APPENDIX: WIDTH OF A UNIFORM INKJET-PRINTED LINE

Conventions. Drops of liquid are spheres of diameter d in flight and land in a row at pitch p, the distance between neighbouring landing points. They merge into one bead that runs along a flat, homogeneous surface. The width w is the distance between the two contact lines, measured on the surface and across the bead. The contact angle θ is measured through the liquid, satisfies 0 < θ < π and is in radians in every formula. The abbreviation g(θ) = θ − sin θ cos θ is used throughout.

Premises. The bead is at rest, its cross-section does not change along its length, its surface tension γ is constant, and gravity is left out. No liquid evaporates or soaks into the surface before the bead has taken its shape. Both contact lines have the same angle θ.

PROBLEM 1. SHAPE OF THE CROSS-SECTION

Show that the free surface of the bead is a circular arc in cross-section. Express the width w and the crown height h by the radius R of the arc and the angle θ.

Solution. In a liquid at rest without gravity the pressure is the same everywhere. The Young–Laplace law sets the pressure difference across the free surface equal to γ times the sum of the two principal curvatures. The surface is straight along the bead, so one of these curvatures is zero. The other, the curvature κ of the cross-section, must then satisfy

ΔP = γκ,

with the same ΔP at each point of the surface. Hence κ is constant.

Follow the surface from the left contact line to the right one. Let s be the arc length and ψ the angle of the tangent above the horizontal. The contact angles require ψ = θ at the left end and ψ = −θ at the right end. Constant curvature means

dψ/ds = −κ = −1/R,

which describes a circular arc of radius R. Since ψ falls by 2θ along the way, R is positive and the arc has length 2θR.

A step ds advances the curve horizontally by cos ψ ds, and ds = −R dψ. The width is therefore

w = R ∫ cos ψ dψ from −θ to θ = 2R sin θ.

The crown lies where ψ = 0. The rise from the left contact line to the crown is

h = R ∫ sin ψ dψ from 0 to θ = R(1 − cos θ).

Dividing the two results and using (1 − cos θ)/sin θ = tan(θ/2) gives

h = (w/2) tan(θ/2).

For θ > π/2 the tangent passes through the vertical, and the bead overhangs its contact lines. Its largest horizontal extent is then 2R, while w remains the width of the wetted strip.

PROBLEM 2. AREA OF THE CROSS-SECTION

Find the area A enclosed by the arc and the surface beneath it, first in terms of R and θ, then in terms of w and θ.

Solution. Let y be the height of the free surface above the substrate. By the same integration as for the crown, carried from the contact line to the point with tangent angle ψ,

y = R(cos ψ − cos θ).

The area is the integral of y over the horizontal coordinate, whose element is R cos ψ dψ when ψ is run from −θ to θ:

A = R² ∫ (cos ψ − cos θ) cos ψ dψ from −θ to θ.

The first term gives ∫ cos²ψ dψ = θ + sin θ cos θ. The second gives cos θ ∫ cos ψ dψ = 2 sin θ cos θ. Their difference is

A = R²(θ − sin θ cos θ) = R² g(θ).

For an overhanging bead the horizontal element is negative on the parts beneath the overhang. The integral subtracts the empty space there, so the formula holds over the whole range 0 < θ < π.

With R = w/(2 sin θ) from Problem 1,

A = w² g(θ)/(4 sin²θ).

At θ = π/2 this becomes A = πw²/8, the area of a half-disc of diameter w.

PROBLEM 3. AREA SUPPLIED BY THE DROPS

Relate the area A to the drop diameter d and the pitch p.

Solution. A drop of diameter d has the volume

V = πd³/6.

Let N drops form the line. The uniform part of the bead supplies a volume A per unit length. The two ends of the line differ from the uniform part, and their effect is a correction v to the volume that does not depend on N. Conservation of volume then reads

NV = A·Np + v.

Division by Np gives A = V/p − v/(Np). For a long line, N → ∞, the last term vanishes and

A = V/p = πd³/(6p).

The contact angle is absent from this result. The pitch and the drop volume fix how much liquid each length of line receives, and wetting decides how that liquid is shaped.

PROBLEM 4. WIDTH OF THE LINE

Combine the two expressions for A into a formula for w. Check it at θ = π/2, and solve it for the pitch that yields a required width.

Solution. Problems 2 and 3 describe the same area, so

w² g(θ)/(4 sin²θ) = πd³/(6p).

Multiplication by 4 sin²θ/g(θ) gives w² = 2πd³ sin²θ/[3p g(θ)]. The width is the positive root:

w = √{ 2πd³ sin²θ / [3p(θ − sin θ cos θ)] }.

The denominator is positive, because g(0) = 0 and

dg/dθ = 1 − cos 2θ = 2 sin²θ > 0 for 0 < θ < π.

At θ = π/2 the formula gives w² = 4d³/(3p). The direct route agrees: a half-disc of area πw²/8 set equal to πd³/(6p) also gives w² = 4d³/(3p).

Solved for the pitch, the formula reads

p = 2πd³ sin²θ/[3w² g(θ)].

PROBLEM 5. RESPONSE TO DIAMETER, PITCH AND ANGLE

Find how w responds to small changes of d, p and θ. Show that a larger contact angle makes the line narrower over the whole range 0 < θ < π.

Solution. The logarithm of the width is

ln w = (3/2) ln d − (1/2) ln p + ln sin θ − (1/2) ln g(θ) + constant.

A relative change of the diameter is therefore multiplied by 3/2 in the width, and a relative change of the pitch by −1/2. Halving the pitch at fixed d and θ widens the line by a factor √2. Since h = (w/2) tan(θ/2), the crown rises by the same factor, and the area doubles as Problem 3 demands.

For the angle, dg/dθ = 2 sin²θ gives

∂ ln w/∂θ = cos θ/sin θ − sin²θ/g(θ).

Over the common denominator sin θ g(θ), the numerator is

cos θ (θ − sin θ cos θ) − sin³θ = θ cos θ − sin θ (cos²θ + sin²θ) = θ cos θ − sin θ.

Thus

∂ ln w/∂θ = (θ cos θ − sin θ)/[sin θ g(θ)].

The numerator is zero at θ = 0 and has the derivative −θ sin θ, which is negative for 0 < θ < π. The numerator is therefore negative in this range, while the denominator is positive. The width falls steadily as θ grows at fixed d and p.

PROBLEM 6. THE FLAT BEAD

Expand the width for small θ to the first correction beyond the leading term.

Solution. The two series needed are

sin²θ = θ² − θ⁴/3 + …

g(θ) = θ − (1/2) sin 2θ = (2/3)θ³ − (2/15)θ⁵ + … = (2/3)θ³(1 − θ²/5 + …).

Their ratio is

sin²θ/g(θ) = [3/(2θ)](1 − θ²/3 + θ²/5 + …) = [3/(2θ)](1 − 2θ²/15 + …).

Insertion into the formula for w² gives w² = [πd³/(pθ)](1 − 2θ²/15 + …). The square root halves the correction:

w = √[πd³/(pθ)] · (1 − θ²/15 + …).

To leading order the width varies as θ to the power −1/2. This agrees with Problem 5, where the small-angle numerator −θ³/3 over the denominator (2/3)θ⁴ gives ∂ ln w/∂θ = −1/(2θ).

PROBLEM 7. LARGEST PITCH FOR STRAIGHT EDGES

Suppose that each drop spreads on the surface to a spherical cap with contact angle θ ≤ π/2 before it merges with its neighbours. Suppose further that the contact line can advance at the angle θ but does not recede. Find the diameter D of the cap's footprint and the largest pitch at which a bead with straight, parallel edges and contact angle θ can form.

Solution. Let the cap have footprint radius a, height H and sphere radius ρ. At depth z below its top, the cap has a circular section with squared radius 2ρz − z². Its volume is

V = π ∫ (2ρz − z²) dz from 0 to H = π(ρH² − H³/3).

At z = H the section is the footprint, so a² = 2ρH − H² and ρ = (a² + H²)/(2H). Substitution gives

V = πH(3a² + H²)/6.

The cap is a circular arc turned about its axis, so H = a tan(θ/2), as in Problem 1. With τ = tan(θ/2), the volume becomes V = πa³τ(3 + τ²)/6. Setting this equal to πd³/6 and using D = 2a yields

D = 2d/[τ(3 + τ²)]^(1/3).

At each landing point the surface is wetted over a width D. Since the contact line does not recede, a bead with straight edges must be at least this wide: w ≥ D. By the inverted formula of Problem 4, this is the same as p ≤ p_s with

p_s = 2πd³ sin²θ/[3D² g(θ)].

A second condition is p < D. For θ ≤ π/2 a cap is nowhere wider than its footprint, so neighbouring caps merge only if their footprints overlap. To compare the two bounds, insert d³ = D³τ(3 + τ²)/8:

p_s/D = π sin²θ τ(3 + τ²)/[12 g(θ)].

For θ → 0 the ratio tends to 3π/16, and at θ = π/2 it equals 2/3. Both values are below 1, so at these angles the straight-edge condition is the stricter one.

PROBLEM 8. WIDTH NEEDED FOR A GIVEN FILM THICKNESS

The liquid is a polymer solution in which dry polymer takes up the volume fraction φ. During drying the contact lines stay in place, polymer does not move sideways, and the dry film has no pores. Take θ ≤ π/2. Find the dry thickness t(x) at distance x from the line's axis. Then find the width w_r at which the dry thickness equals a required value t_m at a given distance x₁.

Solution. The centre of the arc lies a distance R cos θ below the surface of the substrate. The wet height is therefore

y(x) = √(R² − x²) − R cos θ, with R = w/(2 sin θ).

Each vertical column keeps its own polymer, which gives

t(x) = φ y(x).

The thickness is largest on the axis, where it is φh, and falls to zero at the contact lines. Its mean over the width is φA/w.

The requirement t(x₁) = t_m means a wet height Y = t_m/φ at x₁, or

√(R² − x₁²) = Y + R cos θ.

Squaring and collecting terms gives a quadratic equation for R:

R² sin²θ − 2RY cos θ − (x₁² + Y²) = 0.

The product of its roots is negative, so one root is positive. The discriminant simplifies through Y² cos²θ + Y² sin²θ = Y², and the positive root is

R = [Y cos θ + √(Y² + x₁² sin²θ)]/sin²θ.

For this root Y + R cos θ is positive, so squaring has introduced no false solution. The required width is w_r = 2R sin θ:

w_r = 2[Y cos θ + √(Y² + x₁² sin²θ)]/sin θ.

For Y = 0 it reduces to w_r = 2x₁, the width at which the contact line lies at x₁.

PROBLEM 9. A POLYMER DIELECTRIC LINE CROSSING A METAL GATE

A printed polymer line crosses a metal gate at right angles. An upper metal track of width b = 50 µm runs along the top of the line, and the polymer must insulate it from the gate. The track's axis may lie up to e = 10 µm to either side of the line's axis. The dry polymer must be at least t_m = 200 nm thick everywhere between track and gate.

In this model system the gate is flush with the surrounding substrate, and both surfaces have the same assumed contact angle of 30°. The drops have an assumed diameter d = 30 µm, and the ink has an assumed polymer volume fraction φ = 0.1. The premises of Problems 7 and 8 hold.

(a) Find the largest permitted pitch.
(b) Find the width and the film thickness at a pitch of 20 µm.
(c) Find how far the width responds to the contact angle, and the smallest drop diameter that still meets the requirement at this pitch.

Solution. The flush gate and the common contact angle make the surface flat and homogeneous along the line. The cross-section is then the same on the gate and beside it, and the width formula applies to the crossing.

(a) The contact angle in radians is θ = 0.524, and g(θ) = 0.0906. The dry film thins away from the axis, so the critical point lies under the outer edge of a fully displaced track:

x₁ = b/2 + e = 35 µm.

The wet height needed there is Y = t_m/φ = 2 µm. Problem 8 gives the required width

w_r = 77.4 µm.

The inverted width formula turns this into an upper bound on the pitch:

p ≤ 2πd³ sin²θ/[3w_r² g(θ)] = 26.1 µm.

The straight-edge condition must hold as well. A single drop has a footprint of diameter D = 64.0 µm, which leads to p_s = 38.1 µm. This bound is larger than the one from the film thickness, and D is larger than both. The largest permitted pitch is therefore 26.1 µm.

(b) The pitch of 20 µm lies below this limit. Each drop carries 14.1 pL, and the cross-section of the bead has the area

A = πd³/(6p) = 707 µm².

The width of the line is

w = √{ 2πd³ sin²θ / [3p(θ − sin θ cos θ)] } = 88.3 µm.

The flat-bead expansion of Problem 6 gives 90.00 µm from its leading term and 88.36 µm with the first correction, against 88.34 µm from the full formula.

The wet crown height is h = (w/2) tan(θ/2) = 11.8 µm. After drying, the polymer is 1.18 µm thick on the axis and 0.800 µm thick on average over the width. Under the outer edge of a fully displaced track it is

t(x₁) = 461 nm,

which exceeds the required 200 nm. With the track centred, the polymer extends beyond each of its edges by (w − b)/2 = 19.2 µm.

(c) Problem 5 gives ∂ ln w/∂θ = −1.03 per radian. To first order, a contact angle larger by 1° makes the line narrower by 1.79 percent.

At fixed pitch and angle, w varies as d to the power 3/2. The width falls to w_r at the diameter

d_min = d(w_r/w)^(2/3) = 27.5 µm.

The footprint shrinks in proportion to d, to 58.6 µm. This is below w_r and above the pitch, so both conditions of Problem 7 still hold. Under the stated premises, drops between 27.5 µm and 30 µm in diameter, printed at a pitch of 20 µm, give a polymer line that meets the thickness requirement over the gate.

Which condition limits the pitch if the drops have another diameter? The two upper bounds on p are plotted against d for θ = 30°, φ = 0.1, x₁ = 35 µm and t_m = 200 nm, and the permitted pitches lie below both curves. The film thickness sets the limit up to d = 36.3 µm and the straight-edge condition beyond it, while the line at the chosen pitch of 20 µm meets the film-thickness bound at d_min = 27.5 µm.

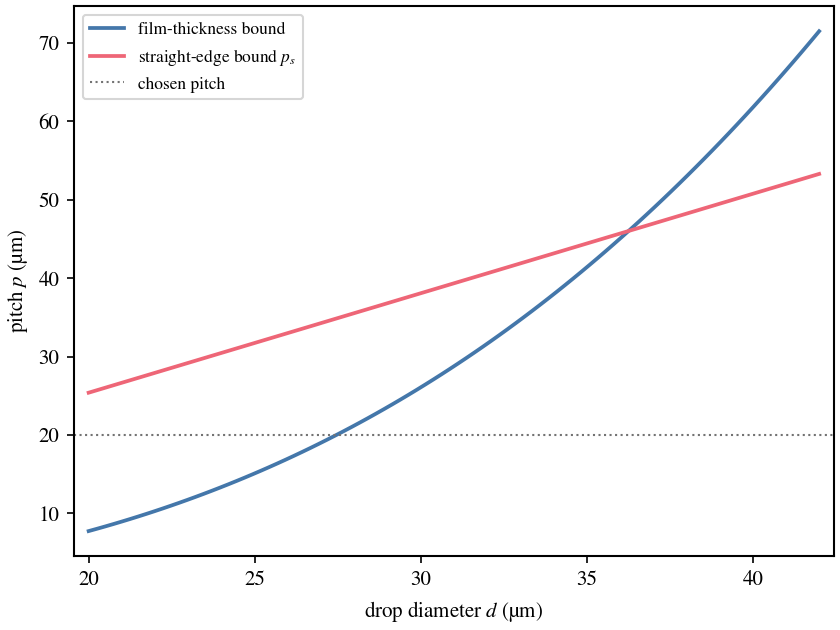

